Gradient coefficient along the adiabatic connection: what responds to what

The question

With a constant Ma–Brueckner coefficient, the gradient term of the correlation energy is all potential energy, as shown below. How do its potential and kinetic parts respond if we deepen the density modulation, compress the system, or let the coefficient depend on the density? We derive the splitting rule, then predict each response and check it by integration.

Conventions and premises

We use Hartree atomic units, with energies in Eh and lengths in a₀. The density n is spin-unpolarized, and rs = [3/(4πn)]^(1/3) is its local Wigner–Seitz radius. We assume that n varies slowly enough for the exchange-correlation energy to have a gradient expansion, with second-order term

Exc⁽²⁾[n] = ∫ C(rs) |∇n|²/n^(4/3) d³r.   (1)

The coefficient C = Cx + Cc, exchange plus correlation, is signed: a positive C raises the energy. We take it to be differentiable and finite as rs → 0. A prime means d/drs.

Let K be the kinetic energy operator and V the electron repulsion. Let F(λ) be the minimum of ⟨K + λV⟩ over antisymmetric wavefunctions with density n, assumed to be attained and differentiable in λ. With Ts = F(0) and the Hartree energy EH, define

Exc(λ) = F(λ) − Ts − λEH.

The physical Exc is Exc(1). By the Hellmann–Feynman theorem, the adiabatic integrand is

W(λ) = dExc(λ)/dλ = ⟨V⟩ − EH,   (2)

with ⟨V⟩ taken in the minimizing state at λ. The potential part of Exc is Uxc = W(1). The remainder, Tc = Exc − Uxc, is the correlation kinetic energy ⟨K⟩ − Ts at λ = 1.

The splitting rule

Define the scaled density n_γ(r) = γ³n(γr), so that γ > 1 compresses. Scaling a wavefunction in this way multiplies ⟨K⟩ by γ² and ⟨V⟩ by γ. Hence ⟨K + λV⟩ equals λ² times ⟨K + V⟩ in the state scaled with γ = 1/λ. The terms Ts and λEH follow the same rule, so

Exc(λ)[n] = λ² Exc[n_γ] with γ = 1/λ.   (3)

Scaling preserves the number of gradients in a term, so (3) holds order by order. In (1), |∇n|² gains γ⁸, the denominator gains γ⁴, the change of integration variable gives γ⁻³, and rs becomes rs/γ:

Exc⁽²⁾[n_γ] = γ ∫ C(rs/γ) |∇n|²/n^(4/3) d³r.   (4)

By (3) and (4), the coefficient at coupling λ is λC(λrs). By (2), the coefficient in the adiabatic integrand is

w(λ) = d[λC(λrs)]/dλ = C(λrs) + λrs C′(λrs).   (5)

Its integral from λ = 0 to 1 returns C(rs). Setting λ = 1 and subtracting from C gives

potential part: C + rs C′,
kinetic part: −rs C′.   (6)

The weight |∇n|²/n^(4/3) is non-negative. A coefficient that falls with rs therefore gives a positive kinetic part, and one that rises gives a negative kinetic part.

Exchange obeys Ex[n_γ] = γEx[n], so by (4) Cx is constant and contributes nothing to Tc. The rule is linear in C, and from here on we follow the correlation part.

The reference case

The constant Ma–Brueckner choice keeps the positive high-density value of Cc at every rs: Cc = C₀. We assume the round value C₀ = 0.004 Eh·a₀, so all energies below belong to this model. The density is

n(z) = n₀(1 + a cos θ), θ = qz,

with a = 0.2 and q = 0.2 a₀⁻¹. The mean density n₀ corresponds to rs = r₀ = 2 a₀, and locally rs = r₀(1 + a cos θ)^(−1/3).

Per electron, the integral of the weight is

G = a²q² n₀^(−1/3) h(a),
h(a) = (1/2π) ∫ sin²θ (1 + a cos θ)^(−4/3) dθ,

where θ runs over one period. Write avg[…] for the average weighted with the integrand of h. The second-order correlation energy per electron, E, and its potential and kinetic parts, U and T, are

E = G avg[Cc], U = G avg[Cc + rs Cc′], T = −G avg[rs Cc′].   (7)

Scaling conserves the electron number, so (3) and (4) also hold per electron.

For Cc = C₀, the integrand is flat: w(λ) = C₀. With G = 0.00262 a₀⁻¹ we get E = U = E₀ = C₀G = 10.48 μEh and T = 0.

Change 1: double the amplitude a

Prediction. The prefactor a² gives a factor of 4. The function h also grows with a: pair the points with opposite cos θ and use the convexity of (1 + u)^(−4/3). The factor thus exceeds 4. Expanding to second order gives h ≈ (1 + 7a²/18)/2, which predicts 4.18. The coefficient is still constant, so T stays zero.

Calculation. The integral gives E = U = 44.11 μEh, which is 4.21 times E₀.

Change 2: compress by γ = 2

Prediction. With constant Cc, the shift of rs in (4) has no effect. The prefactor γ remains, so E and U double and T stays zero.

Calculation. Compression replaces q by 2q and n₀ by 8n₀, so G changes by 4/2 = 2. Then E = U = 20.96 μEh. By (3), a quarter of this, 5.24 μEh, is the energy of the original density at λ = 1/2. Halving the interaction halves this correlation term, as it halves exchange.

Change 3: let the coefficient rise with rs

Return to the reference density and take Cc = C₀(1 + b rs), with an assumed b = 0.1 a₀⁻¹. Define x = b r₀ = 0.200.

Prediction. By (6), an added term proportional to rs^p shifts E, U and T in the ratio 1 : (1 + p) : −p. Here p = 1, so U rises twice as much as E, and T turns negative. Replacing rs by r₀ predicts that E rises by 20.0 % and U by 40.0 %, with T/E₀ = -0.200.

Calculation. Equation (5) gives w = C₀(1 + 2λb rs), a rising line. From (7), E rises by 20.1 % and U by 40.3 %, with T/E₀ = -0.201.

The definition of Ts as a minimum requires Tc ≥ 0. That condition applies to the whole Tc, including its zeroth-order term, so it does not forbid a negative T.

Change 4: let the coefficient fall with rs

Take Cc = C₀/(1 + b rs), with the same b and the reference density.

Prediction. The slope is negative, so T is positive. E falls, and U = E − T falls further. For the sizes, differentiate λC₀/(1 + λb rs):

w(λ) = C₀/(1 + λb rs)².

The potential coefficient is C₀/(1 + b rs)², and the kinetic coefficient is C₀b rs/(1 + b rs)². At rs = r₀ these give

E/E₀ ≈ 1/(1 + x), U/E₀ ≈ 1/(1 + x)², T/E₀ ≈ x/(1 + x)².

We expect E to fall by 16.7 % and U by 30.6 %, with T/E₀ = 0.139.

Calculation. From (7), E falls by 16.8 % and U by 30.7 %, with T/E₀ = 0.139.

The plot below shows the adiabatic integrand per electron, G avg[w(λ)], for the constant, rising and falling coefficients, at the reference density and with b = 0.1 a₀⁻¹. Each curve starts at E₀, has mean value E and ends at U, so T is its mean minus its end value. The rising curve ends above its mean and gives T < 0, the falling curve ends below its mean and gives T > 0, and the flat one gives T = 0.

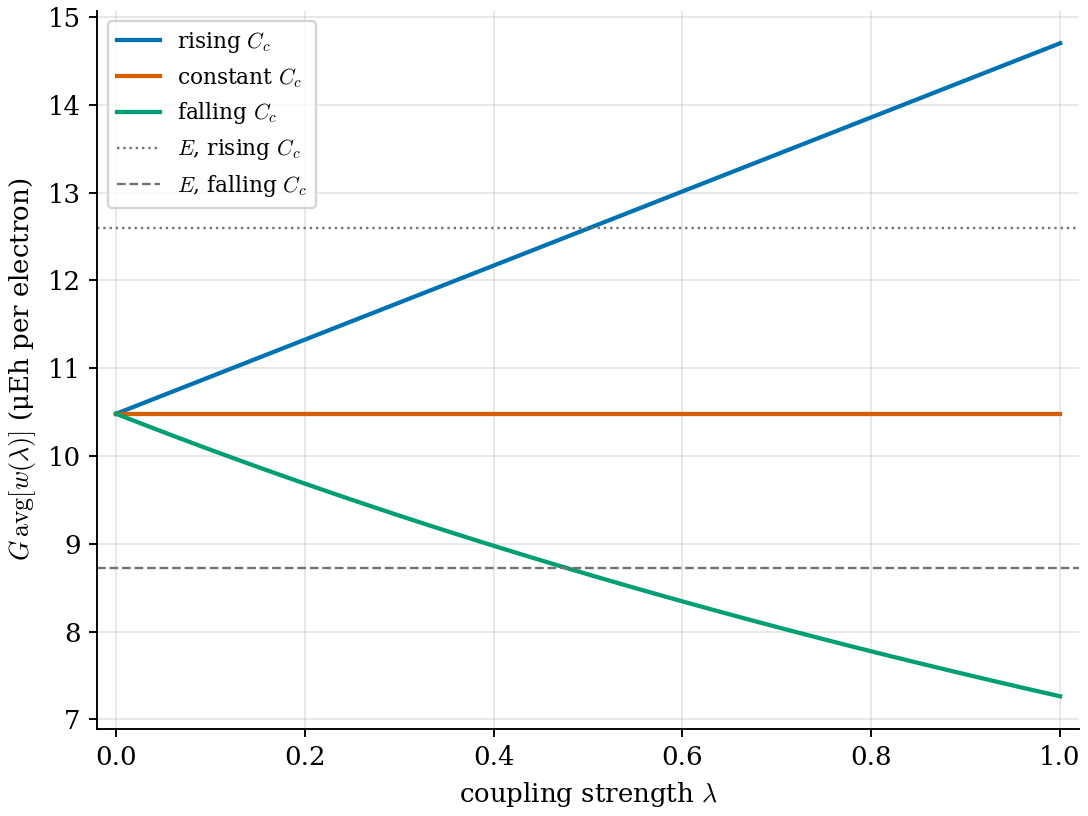

Change 5: compress the system of change 4 by γ = 2

Prediction. Compression lowers rs and moves the coefficient up toward C₀, so E and U more than double. In T, the prefactor γ cancels the 1/γ in rs/γ:

T(γ) = E₀ avg[b rs/(1 + b rs/γ)²].   (8)

T therefore grows through the denominator alone. At rs = r₀, the predicted factors relative to change 4 are

for E: 2(1 + x)/(1 + x/2) = 2.18,
for U: 2(1 + x)²/(1 + x/2)² = 2.38,
for T: (1 + x)²/(1 + x/2)² = 1.19.

Calculation. The integrals give 2.18, 2.38 and 1.19. The kinetic share T/E drops from 16.8 % to 9.1 %.

Results

Energies are in μEh per electron.

Reference: E = 10.48, U = 10.48, T = 0
Doubled amplitude: E = 44.11, U = 44.11, T = 0
Compressed: E = 20.96, U = 20.96, T = 0
Rising Cc: E = 12.59, U = 14.70, T = -2.11
Falling Cc: E = 8.72, U = 7.26, T = 1.46
Falling Cc, compressed: E = 19.05, U = 17.30, T = 1.74

Each predicted nonzero shift or factor agrees with its integral to within 1 % of its value.

As γ → ∞ with the falling coefficient, (8) approaches E₀b avg[rs] = 2.11 μEh, while E/γ approaches E₀. The constant coefficient thus reproduces the leading term of E and the limit T/E → 0. It omits a finite kinetic energy, which is set by the slope of Cc at rs = 0.